\section*{Premises and dimensionless groups}

\textbf{Student.} A concentration is a continuous variable. What do you have to assume before a histogram of dark currents breaks into peaks that count single metal atoms?

\textbf{Lecturer.} Four things. First, each of $M$ silicon pixels has the same active depleted volume $V$, and traps are placed independently and uniformly with density $N_T$. Second, the traps are identical, they act independently, and every electron they emit inside $V$ is collected. Third, every pixel has the same background, an independent Poisson stream of mean rate $I_0$. Fourth, we count electrons for a time $t$, and the readout adds independent Gaussian noise of zero mean and standard deviation $r$ electrons. Currents are stated in electrons per second. For numbers, take gold at $N_T=10^{9}\,\mathrm{cm^{-3}}$ in $V=100\,\mu\mathrm{m}^3$, count each gold atom as one active trap, and read $M=10^{6}$ pixels after $t=1$~s.

\textbf{Student.} You have not said what a trap does.

\textbf{Lecturer.} It is a level that is either filled or empty. When filled, it emits an electron at the rate $\nu_n$. When empty, it emits a hole at the rate $\nu_p$ and so refills. We take depletion to mean that there are no free carriers to capture. I assume $\nu_n=200\,\mathrm{s^{-1}}$, $\nu_p=50\,\mathrm{s^{-1}}$, $I_0=20\,\mathrm{s^{-1}}$ and $r=3$. Whatever depends on these four assumed values belongs to the model and is not a property of gold in silicon.

\textbf{Student.} That makes eight quantities. Must we take limits in all eight?

\textbf{Lecturer.} They contain two dimensions, length and time, so Buckingham's theorem leaves six groups. With $g$ the mean generation rate of one trap, which we shall compute from $\nu_n$ and $\nu_p$, choose
\begin{equation}
m=N_TV,\quad x=\tfrac12\ln\frac{\nu_n}{\nu_p},\quad a=gt,\quad b=\frac{I_0}{g},\quad r,\quad M .
\end{equation}
Length occurs in $N_T$ and $V$ and in none of the other six quantities, so the histogram depends on these two through their product. It can deliver $m$, while $V$ has to be supplied separately. Likewise, multiplying all three rates by a common factor changes the counts in the same way as multiplying $t$ by that factor. In our setting $m=0.10$.

\section*{One trap}

\textbf{Student.} A trap has two rates. Why should it contribute one definite current?

\textbf{Lecturer.} Because the two emissions alternate. The probability $f$ that the level is filled obeys $\dot f=\nu_p(1-f)-\nu_nf$ and relaxes at the rate $\lambda=\nu_n+\nu_p$ to $\nu_p/\lambda$. We take the trap to be in this stationary state. Writing $\nu_*=\sqrt{\nu_n\nu_p}$, its mean electron current is
\begin{equation}
g=\frac{\nu_n\nu_p}{\lambda}=\frac{\nu_*}{2\cosh x}.
\end{equation}
The model gives $g=40\,\mathrm{s^{-1}}$, or $6.4 \times 10^{-18}$~A, so that $a=40$ and $b=0.50$.

\textbf{Student.} Then its count has mean $a$ and, being shot noise, variance $a$.

\textbf{Lecturer.} The mean is right, but the variance is smaller. Just after emitting an electron the trap is empty, so a time $t'$ later its emission rate is $g(1-e^{-\lambda t'})$. Summing over pairs of emissions gives the mean of $n(n-1)$ for the count $n$. Adding the mean and subtracting its square gives the variance,
\begin{align}
v&=gt+2g^2\int_0^t(t-t')(1-e^{-\lambda t'})\,dt'-(gt)^2\notag\\
 &=Fa+2\frac{g^2}{\lambda^2}\,(1-e^{-\lambda t}),\label{eq:v}
\end{align}
where the Fano factor is
\begin{equation}
F=1-\frac{2g}{\lambda}=\frac{1+\tanh^2x}{2}.
\end{equation}
For $\lambda t\ll1$, expanding the exponential gives $v\simeq a(1-a)$. For $\lambda t\gg1$ the variance is $Fa$ plus the constant $2g^2/\lambda^2$, which is at most $1/8$ because $g/\lambda=1/(4\cosh^2x)$. The crossover lies at $t=1/\lambda=4.0$~ms.

\textbf{Student.} If one emission is much slower than the other, the alternation should stop mattering.

\textbf{Lecturer.} Expand in both directions, calling the smaller rate $\nu_<=\nu_*e^{-|x|}$:
\begin{align}
|x|\ll1:&\quad g\simeq\frac{\nu_*}{2}\Bigl(1-\frac{x^2}{2}\Bigr),& F&\simeq\frac{1+x^2}{2},\\
|x|\gg1:&\quad g\simeq\nu_<\bigl(1-e^{-2|x|}\bigr),& F&\simeq1-2e^{-2|x|}.
\end{align}
In the second regime the slow step sets the current and $F$ tends to the Poisson value 1, as you expect. The two leading forms of $g$ meet at $|x|=\ln2$. Our model trap sits at that crossover, with $F=0.68$.

\section*{Many pixels: the weights}

\textbf{Student.} With $m=0.10$ a pixel holds a fraction of an atom. Why is there not a single peak at $I_0+mg$?

\textbf{Lecturer.} That is the mean over pixels; each pixel holds a whole number $k$. Scatter $N$ traps over a large volume $N/N_T$. Each lands in a given pixel with probability $m/N$, so
\begin{equation}\label{eq:P}
P_k=\lim_{N\to\infty}\binom Nk\Bigl(\frac mN\Bigr)^k\Bigl(1-\frac mN\Bigr)^{N-k}=e^{-m}\frac{m^k}{k!}.
\end{equation}
A pixel with $k$ traps has the mean current
\begin{equation}
I_k=I_0+kg .
\end{equation}
The spectrum is therefore a comb of spacing $g$, in which the peak at $I_k$ contains the fraction $P_k$ of the pixels. Since $P_{k+1}/P_k=m/(k+1)$, the first two weights give
\begin{equation}\label{eq:NT}
N_T=\frac{P_1}{P_0V}.
\end{equation}
The rates have dropped out: they fix the positions of the peaks, while $m$ fixes the weights. What we obtain is the density of active traps, which equals the gold concentration by our premise of one trap per atom. For the setting, $P_0=0.905$, $P_1=0.0905$ and $P_2=0.00452$.

\textbf{Student.} Any two weights have a ratio. How could the histogram contradict you?

\textbf{Lecturer.} Through the third peak. It has to lie at $I_0+2g$, and \eqref{eq:P} requires $2P_0P_2/P_1^2=1$ whatever the value of $m$.

\textbf{Student.} I would still rather count all pixels above the lowest peak and call that fraction $m$.

\textbf{Lecturer.} That is the leading term for $m\ll1$. Expanding the exponentials,
\begin{equation}
1-P_0\simeq m\Bigl(1-\frac m2\Bigr),\qquad
1-P_0-P_1\simeq\frac{m^2}{2}\Bigl(1-\frac{2m}{3}\Bigr).
\end{equation}
Your count treats a pixel with several traps as though it held one. Here it gives $0.0952$, which is low by $4.8$ percent, whereas \eqref{eq:NT} needs no expansion in $m$. In this regime the fraction of affected pixels scales as $N_TV$, and the fraction with two or more traps as $(N_TV)^2$. The regime ends at $m=1$, where $P_1$ overtakes $P_0$. That takes $N_T=1.0 \times 10^{10}\,\mathrm{cm^{-3}}$ at our volume, or $V=1000\,\mu\mathrm{m}^3$ at our density.

\textbf{Student.} And far beyond it?

\textbf{Lecturer.} Put $k=m(1+u)$ with $u=z/\sqrt m$, and let $m$ grow at fixed $z$. Stirling's formula gives
\begin{equation}
\ln P_k=-m\bigl[(1+u)\ln(1+u)-u\bigr]-\tfrac12\ln\bigl[2\pi m(1+u)\bigr]+O(1/m).
\end{equation}
The first bracket is $u^2/2-u^3/6+\dots$, and $\ln(1+u)\simeq u$ in the second term, so
\begin{equation}
P_k\simeq\frac{e^{-z^2/2}}{\sqrt{2\pi m}}\Bigl(1+\frac{z^3-3z}{6\sqrt m}\Bigr).
\end{equation}
The envelope of the comb becomes a Gaussian, with a skew correction that falls as $m^{-1/2}$.

\textbf{Student.} So more gold makes the array ever less uniform.

\textbf{Lecturer.} In absolute terms it does. The Poisson distribution has mean and variance $m$, so $I_k$ has mean $I_0+mg$ and standard deviation $g\sqrt m$ over the pixels. Their ratio, however, is
\begin{equation}
U=\frac{\sqrt m}{b+m}\simeq
\begin{cases}
(\sqrt m/b)(1-m/b), & m\ll b,\\
m^{-1/2}(1-b/m), & m\gg b.
\end{cases}
\end{equation}
It passes through a maximum $1/(2\sqrt b)$ at $m=b$, where traps and background supply equal mean currents. In the model that happens at $N_T=5.0 \times 10^{9}\,\mathrm{cm^{-3}}$, and our setting has $U=0.527$.

\section*{A finite array}

\textbf{Student.} You said that \eqref{eq:NT} needs no expansion in $m$. But at large $m$ the two peaks it uses are empty.

\textbf{Lecturer.} That is where $M$ enters. Suppose for now that every pixel is assigned to its correct peak. The numbers $n_k$ of pixels in the peaks are multinomial, with variances $MP_k(1-P_k)$, and the covariance of $n_0$ and $n_1$ is $-MP_0P_1$. Estimate $m$ by $\hat m=n_1/n_0$. When $MP_0$ and $MP_1$ are both large we can linearise $\ln\hat m$ in the fluctuations, and the relative standard error $\delta$ follows from
\begin{equation}\label{eq:delta}
\delta^2=\frac{1-P_0}{MP_0}+\frac{1-P_1}{MP_1}+\frac2M
=\frac{e^m}{M}\Bigl(1+\frac1m\Bigr).
\end{equation}
For $m\ll1$ this is $(1+2m)/(Mm)$, governed by the scarcity of pixels with one trap. For $m\gg1$ it is $e^m/M$ with the relative correction $1/m$, governed by the scarcity of pixels with none. Setting its logarithmic derivative $1+1/(1+m)-1/m$ to zero gives $m^2+m-1=0$, so the error is least at
\begin{equation}
m_{\mathrm{opt}}=\frac{\sqrt5-1}{2}=0.618.
\end{equation}
Our array has on average $9.05 \times 10^{5}$ pixels without a trap and $9.05 \times 10^{4}$ with one. Hence $\delta=0.35$ percent, against $0.22$ percent at the optimum.

\textbf{Student.} Then more pixels should widen the usable range equally at both ends.

\textbf{Lecturer.} The two ends scale differently. Demand $\delta\le\delta_*$ and put $K=M\delta_*^2\gg1$. By \eqref{eq:delta} the edges of the range solve $e^m(1+1/m)=K$. Write this as $m=e^m(1+m)/K$ for the lower edge and as $m=\ln K-\ln(1+1/m)$ for the upper, and iterate once:
\begin{equation}
m_-\simeq\frac1K\Bigl(1+\frac2K\Bigr),\qquad
m_+\simeq\ln K-\frac1{\ln K}.
\end{equation}
The lower edge falls as $1/M$, but the upper edge rises as $\ln M$. For $\delta_*=0.1$ the numerical roots correspond to densities from $1.0 \times 10^{6}$ to $9.1 \times 10^{10}\,\mathrm{cm^{-3}}$, a range that contains our setting.

\section*{Time and read noise}

\textbf{Student.} You supposed that each pixel lands in its correct peak. With noise, the peaks need not even be separate.

\textbf{Lecturer.} Then we need their widths. In units of counted electrons, peak $k$ is centred at $(b+k)a$. Independent variances add, so its variance is $r^2+ba+kv$. I drop the last term of \eqref{eq:v}, which contributes at most $k/8$, and use
\begin{equation}\label{eq:sigma}
\sigma_k^2=r^2+(b+kF)\,a .
\end{equation}
The model has $\sigma_0=5.39$ and $\sigma_1=7.50$ electrons. Define the resolution as the spacing divided by the width of the one-trap peak, $\rho=a/\sigma_1$. Read noise and shot noise contribute equally to $\sigma_1^2$ at the time $t_c=r^2/(I_0+Fg)$, and
\begin{equation}
\rho=\frac{a}{r\sqrt{1+t/t_c}}\simeq
\begin{cases}
\dfrac ar\Bigl(1-\dfrac{t}{2t_c}\Bigr), & t\ll t_c,\\[2ex]
\sqrt{\dfrac{a}{b+F}}\Bigl(1-\dfrac{t_c}{2t}\Bigr), & t\gg t_c.
\end{cases}
\end{equation}
The resolution first grows as $t$ and then as $\sqrt t$. Here $t_c=0.191$~s, so we are past the crossover, with $\rho=5.34$. Neither $m$ nor $M$ appears: adding pixels fills the peaks without narrowing them.

\textbf{Student.} Then I would remove the read noise and measure as fast as I like.

\textbf{Lecturer.} Fix a target $\rho_*$ and solve the quadratic $a^2=\rho_*^2[r^2+(b+F)a]$. Its positive root is
\begin{equation}
a_*=\rho_*^2(b+F)\,\frac{1+\sqrt{1+4w^2}}{2},\qquad w=\frac{r}{\rho_*(b+F)},
\end{equation}
with the limits
\begin{equation}
a_*\simeq
\begin{cases}
\rho_*^2(b+F)(1+w^2), & w\ll1,\\
\rho_*r\,\bigl(1+1/(2w)\bigr), & w\gg1.
\end{cases}
\end{equation}
The leading forms cross at $w=1$. Above that, the required time $a_*/g$ is to leading order proportional to $r$. Below it, the time approaches a floor set by shot noise. For $\rho_*=6$ the crossover is at $r=7.08$ electrons. Our model needs $1.23$~s, and with no read noise it would still need $1.06$~s.

\section*{Background, heights and overlap}

\textbf{Student.} Once the peaks are well separated, I can read $P_1/P_0$ from their heights.

\textbf{Lecturer.} The weights are areas, and the widths differ. To discuss heights and tails I add a premise: each peak is a Gaussian with the variance \eqref{eq:sigma}. The results of this section belong to that Gaussian model. Peak $k$ has its own height $H_k=P_k/(\sqrt{2\pi}\,\sigma_k)$, so
\begin{equation}
\frac{H_1}{H_0}=m\,\frac{\sigma_0}{\sigma_1}=m\sqrt{\frac{r^2+ba}{r^2+(b+F)a}} .
\end{equation}
Using heights in \eqref{eq:NT} would give $7.18 \times 10^{8}\,\mathrm{cm^{-3}}$, too low by $28$ percent.

\textbf{Student.} Surely that error goes away if I integrate for longer.

\textbf{Lecturer.} It grows, because the read noise common to both peaks loses its share of the widths. As $t\to\infty$,
\begin{equation}
\frac{\sigma_0}{\sigma_1}\to\sqrt{\frac{b}{b+F}}\simeq
\begin{cases}
\sqrt{b/F}\,\bigl(1-b/(2F)\bigr), & b\ll F,\\
1-F/(2b), & b\gg F.
\end{cases}
\end{equation}
The crossover $b=F$ is where the background and one trap supply equal shot noise. The model's limit is $0.651$. A large background does make the heights proportional to the weights, but it also raises the floor $\rho_*^2(b+F)$ on $a_*$ in proportion to $b$.

\textbf{Student.} Areas have a fault too. The lowest peak is the largest, and its tail spills into the next one.

\textbf{Lecturer.} Cut the histogram midway between neighbouring centres. The fraction of peak $k$ beyond a cut on one side is
\begin{equation}
\epsilon_k=\tfrac12\operatorname{erfc}\frac{a}{2\sqrt2\,\sigma_k}.
\end{equation}
Take these fractions to be small and keep the transfers between neighbours. The lowest bin has one cut and the next has two, so their contents are
\begin{align}
P_0'&=P_0(1-\epsilon_0)+P_1\epsilon_1,\\
P_1'&=P_1(1-2\epsilon_1)+P_0\epsilon_0+P_2\epsilon_2 .
\end{align}
Write $P_1'/P_0'=m(1+\beta)$. To first order in the $\epsilon_k$, the relative bias is
\begin{equation}
\beta=\Bigl(1+\frac1m\Bigr)\epsilon_0-(2+m)\,\epsilon_1+\frac m2\,\epsilon_2 .
\end{equation}
Your objection is the term $\epsilon_0/m$. As $m\to0$ the estimate tends to $\epsilon_0$, so an array without traps would report the density $\epsilon_0/V$. False and true members of the one-trap bin are about equal in number at $m=\epsilon_0$. In the model $\epsilon_0=1.0 \times 10^{-4}$, which puts this floor at $1.0 \times 10^{6}\,\mathrm{cm^{-3}}$.

\textbf{Student.} We are far above that. Is the bias then below the statistical error?

\textbf{Lecturer.} Not at $t=1$~s. The one-trap peak is wider and loses pixels on both sides, with $\epsilon_1=0.0038$. That loss outweighs the gains, and $\beta=-0.62$ percent, larger in magnitude than $\delta$. At $t=2$~s the same formula gives $\beta=-0.0051$ percent, smaller in magnitude than $\delta$. Since $\beta$ is independent of $M$ while $\delta\propto M^{-1/2}$, the two are equal in magnitude at $M=e^m(1+1/m)/\beta^2$. For the shorter time this is $3.2 \times 10^{5}$ pixels, and in a larger array the bias is the greater error.

The plot below shows the histogram of the Gaussian model on a logarithmic scale for three counting times, at fixed $m=0.10$, $M=10^{6}$ and $r=3$, with the two cuts that bound the one-trap bin. At $t=0.2$~s, close to $t_c$, the peaks merge, while at $t=1$~s they stand at $I_0+kg$ but their tails still cross the cuts. At $t=2$~s they have the same positions and areas and are narrower, so far fewer pixels fall into the wrong bin.

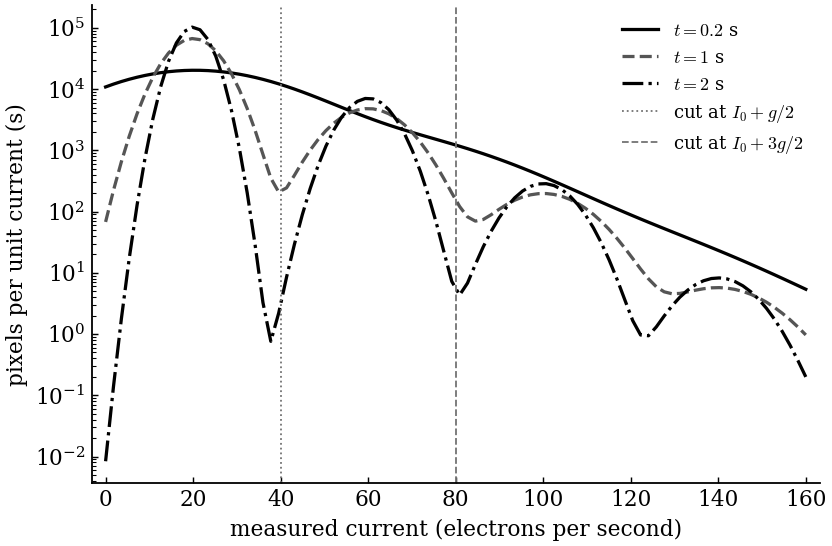

\section*{Unequal traps}

\textbf{Student.} Your remedy is to wait longer, and that relies on the traps being identical. What if they are not?

\textbf{Lecturer.} Relax that premise by multiplying both rates of each trap by one positive random factor, independent from trap to trap, with mean 1 and standard deviation $s$. This leaves $x$ and $F$ unchanged, and also the weights and centres of the peaks. By the law of total variance, $\sigma_k^2$ gains the term $ks^2a^2$. The resolution then obeys
\begin{equation}
\frac1{\rho^2}=\frac{r^2}{a^2}+\frac{b+F}{a}+s^2 .
\end{equation}
The last two terms are equal at $t_s=(b+F)/(s^2g)$. Suppose that $t_c\ll t_s$. For $t_c\ll t\ll t_s$ the spread multiplies the earlier resolution by about $1-t/(2t_s)$. For $t\gg t_s$ the resolution saturates,
\begin{equation}
\rho\simeq\frac1s\Bigl(1-\frac{t_s}{2t}\Bigr).
\end{equation}
For peak $k\ge1$ we have $a/\sigma_k<1/(s\sqrt k)$ at any time, and this bound is approached as $t\to\infty$. Waiting therefore brings that peak to the target $\rho_*$ if and only if $k<1/(s\rho_*)^2$. With an assumed $s=0.1$, the crossover is at $t_s=2.95$~s and the bound on $k$ is $2.78$. The peaks with one and two traps can reach the target, and the higher ones cannot.

\textbf{Student.} Then where does our setting lie relative to each crossover?

\textbf{Lecturer.} Divide each parameter by its crossover value. The first row follows from the given density and volume. The others rest on the assumed parameters, with $s=0$ in all but the last.

\begin{center}
\begin{tabular}{lll}
Competing effects & Crossover & Setting\\
\hline
No trap, one trap & $m=1$ & $m=0.10$\\
Trap current, background current & $m=b$ & $m/b=0.20$\\
Counting time, relaxation time & $\lambda t=1$ & $\lambda t=250$\\
Shot noise, read noise & $t=t_c$ & $t/t_c=5.24$\\
Background noise, trap noise & $b=F$ & $b/F=0.735$\\
True counts, false counts & $m=\epsilon_0$ & $m/\epsilon_0=980$\\
Spread of rates, shot noise & $t=t_s$ & $t/t_s=0.339$
\end{tabular}
\end{center}